APPENDIX. OPTIMUM RECESS DEPTH FOR A TUNNELLING CONTACT TO A POLARISATION-INDUCED ELECTRON GAS

Premises and conventions

A metal lies on an AlGaN barrier that has been recessed to the thickness t. Below the barrier is GaN, and the electron gas sits at the interface between the two. Thinning the barrier eases tunnelling but also removes electrons from under the metal. The problems below derive both effects, combine them in the contact resistance and find the thickness at which that resistance is least.

The coordinate z runs from the metal (z = 0) to the heterointerface (z = t). Energies are measured from the Fermi level at zero bias, and e is the positive elementary charge. The following premises hold throughout.

(i) The barrier is undoped, has permittivity ε and is uniform in the plane.
(ii) The heterointerface carries a fixed positive polarisation charge eN per area, independent of t.
(iii) The electron gas, of density n per area, is treated as a charge sheet at the interface. The field in the GaN below it is zero.
(iv) At the metal, the conduction-band edge of the barrier lies at the height U₁, which the recess does not change. This is a pinned Schottky barrier.
(v) At the interface, the band edge steps down by ΔE from AlGaN to GaN, and the GaN edge lies a fixed energy δ below the Fermi level, with δ < ΔE. The AlGaN edge at the interface is therefore at U₂ = ΔE − δ > 0. We take U₁ > U₂.
(vi) The mobility μ of the electron gas does not depend on n.

Problem 1. Electron density under the recessed metal

Find n as a function of t, and the thickness t₀ at which the electron gas vanishes.

Solution. The barrier contains no space charge, so its field is uniform. The band edge falls from U₁ to U₂ over the distance t. Since an electron's potential energy falls towards the interface, the electric field points from the interface to the metal. Its magnitude F satisfies

eFt = U₁ − U₂.

Gauss's law at the interface, with zero field on the GaN side, gives

εF = e(N − n).

Eliminating F yields

n = N − ε(U₁ − U₂)/(e²t) = N(1 − t₀/t),  t₀ = ε(U₁ − U₂)/(e²N).

The gas exists under the metal for t > t₀. As t grows, n rises towards N. A lower Schottky barrier U₁ reduces t₀, and so does a larger polarisation charge.

The sheet resistance under the metal follows from premise (vi):

Rₛ = 1/(enμ) = R₀/(1 − t₀/t),  R₀ = 1/(eNμ).

Problem 2. The tunnelling exponent

Let the contact resistivity be

ρ = ρ₀ exp(2∫₀ᵗ k(z) dz),  k(z) = √(2mU(z))/ħ,

where U(z) is the height of the barrier's band edge above the Fermi level, m is the effective mass in the barrier and ρ₀ does not depend on t. This is the WKB exponent for an electron whose energy of motion along z equals the Fermi energy. Show that the exponent is proportional to t, although the field in the barrier changes with t.

Solution. By Problem 1 the band edge is a straight line between two heights that do not depend on t:

U(z) = U₁ − (U₁ − U₂)z/t.

Substitute y = z/t and write r = U₂/U₁, so that 0 < r < 1. Then

∫₀ᵗ k dz = t · (√(2mU₁)/ħ) · ∫₀¹ √(1 − (1 − r)y) dy.

The remaining integral is a pure number:

∫₀¹ √(1 − (1 − r)y) dy = (2/3)(1 − r^(3/2))/(1 − r).

Hence

ρ = ρ₀ exp(2κt),  κ = (√(2mU₁)/ħ) · (2/3)(1 − r^(3/2))/(1 − r).

The constant κ is the average of k(z) over the barrier. It does not depend on t because the recess stretches or compresses the profile along z and leaves its end heights in place. The constancy of κ thus follows from the same premises as the density law.

Problem 3. Resistance of a planar contact

Current enters the contact at its front edge x = 0, flows in the electron gas under the metal and passes up into the metal along the contact length L. The metal is an equipotential, the bias is small enough for a linear response, and ρ and Rₛ are uniform under the metal. Find the contact resistance R multiplied by the contact width, and its limit for a long contact.

Solution. Let V(x) be the potential of the electron gas relative to the metal, and J(x) the current per width in the gas along +x. Ohm's law in the gas and current conservation give

dV/dx = −RₛJ,  dJ/dx = −V/ρ.

Together,

d²V/dx² = V/Lₜ²,  Lₜ = √(ρ/Rₛ).

Lₜ is the transfer length. No current leaves the far end, so J(L) = 0 and dV/dx vanishes there. The solution is

V(x) = V(0) cosh((L − x)/Lₜ)/cosh(L/Lₜ).

The current at the front edge is

J(0) = −V′(0)/Rₛ = V(0) tanh(L/Lₜ)/(RₛLₜ).

Since RₛLₜ = √(ρRₛ), the width-normalised resistance R = V(0)/J(0) is

R = √(ρRₛ) coth(L/Lₜ).

For L/Lₜ → ∞ the hyperbolic cotangent tends to 1, and

R = √(ρRₛ)  (long contact).

This R has the unit of resistance times length. It contains the sheet resistance under the metal, which the recess changes; the sheet resistance beside the metal does not enter.

Problem 4. The optimum thickness

Find the barrier thickness tₘ that minimises the long-contact resistance, and show that the minimum is unique.

Solution. Problems 1 to 3 give, for t > t₀,

R(t) = √(ρ₀R₀) exp(κt)/√(1 − t₀/t).

The logarithm has its minimum at the same place as R. Its derivative is

d ln R/dt = κ − t₀/(2t(t − t₀)).

On t > t₀ the product t(t − t₀) grows steadily from 0 to infinity. The derivative therefore rises steadily from −∞ to κ and crosses zero once. R falls before the crossing and rises after it, so the crossing is the global minimum. Setting the derivative to zero gives

t² − t₀t − t₀/(2κ) = 0.

The product of the two roots is −t₀/(2κ), so one root is negative and is discarded. The positive root is

tₘ = (t₀/2)[1 + √(1 + 2/(κt₀))].

The condition has a direct reading. Per unit of thickness removed, the contact resistivity falls by the relative amount 2κ, and at tₘ the sheet resistance rises by the same relative amount. The prefactors ρ₀ and R₀ cancel, so tₘ depends on neither the mobility nor the tunnelling prefactor.

With the abbreviation s = √(1 + 2/(κt₀)), the state at the optimum is

tₘ = (t₀/2)(1 + s),  n(tₘ) = N(s − 1)/(s + 1).

Two limits follow. For κt₀ → ∞, s − 1 approaches 1/(κt₀), and

κ(tₘ − t₀) → 1/2.

The optimum then lies half a decay length 1/κ above the thickness at which the gas vanishes. For κt₀ → 0, the ratio of tₘ to √(t₀/(2κ)) tends to 1. In this limit n(tₘ)/N tends to 1.

Problem 5. Sensitivity to the etch depth

Find the curvature of ln R at the optimum. Then show that etching too deep by a distance d costs more than stopping short by the same distance, for any d between 0 and tₘ − t₀.

Solution. Write

ln R = constant + κt + ½ ln t − ½ ln(t − t₀).

The second derivative is

(ln R)″ = ½[1/(t − t₀)² − 1/t²] = t₀(2t − t₀)/(2t²(t − t₀)²).

At the optimum, t(t − t₀) = t₀/(2κ) and 2t − t₀ = t₀s. Inserting both gives

(ln R)″ = 2κ²s at t = tₘ.

To second order in d, an error of either sign therefore multiplies R by exp(κ²sd²).

The asymmetry comes from the third derivative:

(ln R)‴ = 1/t³ − 1/(t − t₀)³ < 0 for t > t₀.

Define D(d) = ln R(tₘ − d) − ln R(tₘ + d). Then D(0) = 0. Also D′(0) = −2(ln R)′ at tₘ, which is 0. Finally,

D″(d) = (ln R)″(tₘ − d) − (ln R)″(tₘ + d) > 0,

because (ln R)″ decreases with t. Hence D(d) > 0, which is the claim.

The ratio at finite error, with d > 0 for a barrier left too thick and d < 0 for one etched too thin, is

R(tₘ + d)/R(tₘ) = exp(κd) √{(tₘ + d)(tₘ − t₀)/[tₘ(tₘ + d − t₀)]}.

Problem 6. Contacts of finite length

For a contact of length L, R = √(ρRₛ) coth(L/Lₜ). Show that for every finite L the resistance has one minimum, and that it lies at a thickness smaller than tₘ.

Solution. Let u = L/Lₜ = L√(Rₛ/ρ), and define

A = t₀/(2t(t − t₀)),  g = 2u/sinh(2u).

From Problem 4, ½ d ln ρ/dt = κ and ½ d ln Rₛ/dt = −A. Hence d ln u/dt = −(κ + A). The logarithmic derivative of the hyperbolic cotangent is

d ln coth u/d ln u = −2u/sinh(2u) = −g.

Adding the contributions,

d ln R/dt = κ − A + g(κ + A) = κ(1 + g) − A(1 − g).

For u > 0, g lies between 0 and 1 and decreases with u. Since u falls as t grows, g grows with t.

Consider first t ≥ tₘ. There A ≤ κ, so the derivative is at least κ(1 + g) − κ(1 − g) = 2gκ > 0. No minimum lies in this range.

Now consider t₀ < t < tₘ. As t grows, κ(1 + g) increases while A and 1 − g both decrease, so the derivative increases steadily. For t → t₀, A and u tend to infinity and g tends to 0, so the derivative tends to −∞. At tₘ it is positive. It therefore has one zero, which is the minimum. There

t(t − t₀) = [(1 − g)/(1 + g)] · t₀/(2κ).

Because g depends on t, this equation is solved numerically. For L → ∞ at fixed t, g tends to 0 and the condition returns to that of Problem 4. A short contact favours a thinner barrier because less of its resistance comes from current spreading along the gas and more from the passage through the barrier.

Problem 7. Recessed Al0.25Ga0.75N/GaN transistor with a Ta-based contact

The barrier is 20 nm thick before the recess. The model of this contact uses these assumed parameters:

Schottky barrier height U₁ = 0.7 eV
band offset ΔE = 0.35 eV
Fermi level above the GaN band edge δ = 0.1 eV
polarisation charge density N = 1.2 × 10¹³ cm⁻²
relative permittivity of the barrier 10
effective mass in the barrier m = 0.2 electron masses
mobility μ = 1500 cm²/(V s)
tunnelling prefactor ρ₀ = 10⁻⁹ Ω cm²

Find (a) the optimum thickness and recess depth, (b) the contact resistance and transfer length there, (c) the cost of an etch error of 0.2 nm, and (d) the optimum for a contact 100 nm long. All results are those of the model with these parameters.

Solution.

(a) The barrier height at the interface is U₂ = ΔE − δ = 0.25 eV. Problem 1 gives

t₀ = ε(U₁ − U₂)/(e²N) = 2.07 nm.

With r = U₂/U₁ = 0.357, Problem 2 gives

κ = 1.56 nm⁻¹,  κt₀ = 3.24.

The square root in the optimum formula is s = 1.27, so

tₘ = (t₀/2)(1 + s) = 2.35 nm.

The recess depth is 20 nm − tₘ = 17.6 nm. The remaining barrier is 0.282 nm thicker than the thickness at which the electron gas vanishes.

(b) At the optimum the density under the metal is the fraction (s − 1)/(s + 1) = 0.120 of N, which is n = 1.44 × 10¹² cm⁻². The sheet resistance for density N is R₀ = 347 Ω. The next table compares the optimum (second row) with three other thicknesses.

t (nm) | Rₛ (Ω) | ρ (Ω cm²) | R (Ω mm)
2.20 | 5980 | 9.73 × 10⁻⁷ | 0.762
2.35 | 2900 | 1.57 × 10⁻⁶ | 0.675
3.00 | 1120 | 1.19 × 10⁻⁵ | 1.15
4.00 | 720 | 2.71 × 10⁻⁴ | 4.41

The first row has a lower contact resistivity than the optimum and yet a higher contact resistance, because its sheet resistance is larger. The last two rows have lower sheet resistances and lose more through the tunnelling factor.

The transfer length at the optimum is Lₜ = √(ρ/Rₛ) = 233 nm. For a contact 1000 nm long, coth(L/Lₜ) exceeds 1 by 3.7 × 10⁻⁴, which is the relative error made by using the long-contact formula at this thickness.

(c) The error of 0.2 nm is smaller than tₘ − t₀, so the gas survives in both directions. The ratio formula of Problem 5 gives

barrier too thick by 0.2 nm: R is multiplied by 1.09
barrier too thin by 0.2 nm: R is multiplied by 1.30

The deeper etch costs more, in agreement with the sign of the third derivative.

(d) For L = 100 nm, the numerical solution of the condition in Problem 6 is t = 2.16 nm. The recess is thus deeper than for a long contact by 0.194 nm. At this thickness the contact resistance is 1.13 Ω mm. The same short contact on a barrier of thickness tₘ has 1.67 Ω mm.

How does the optimum thickness shift when the contact is short? The plot shows R against t for a long contact and for L = 100 nm, with all other parameters held at the values assumed above. The minimum of the short contact lies at a smaller thickness and a higher resistance, and both curves rise more steeply on the thin side of their minimum than on the thick side.

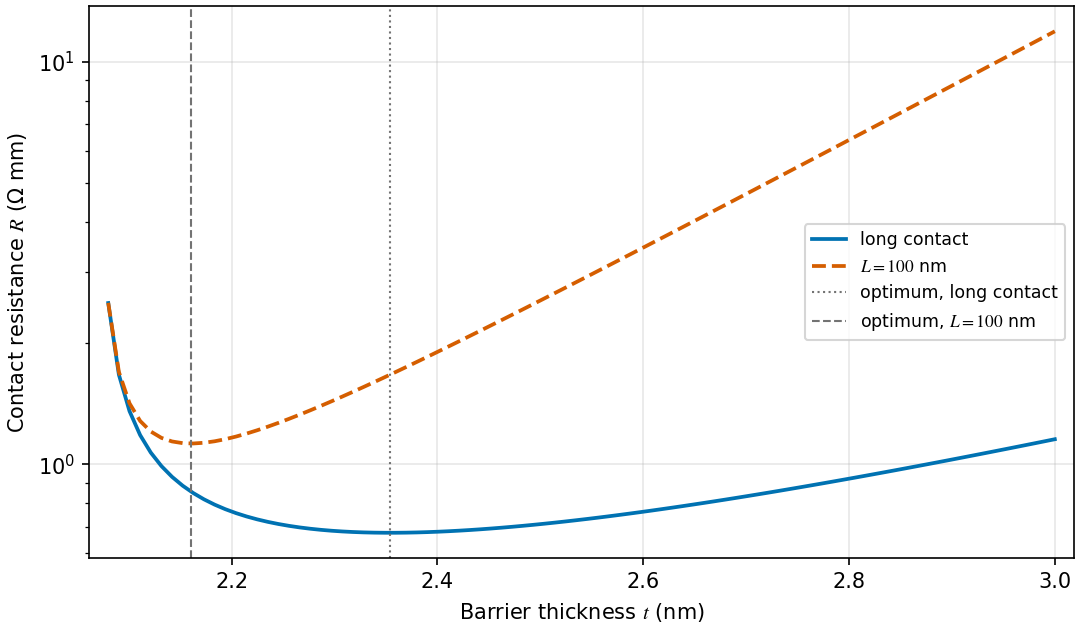

The two optima share the parameters t₀ and κ but differ in what else they require. The long-contact thickness is fixed by t₀ and κ alone, whereas the short-contact thickness also depends on L√(R₀/ρ₀), and through it on the mobility and the tunnelling prefactor.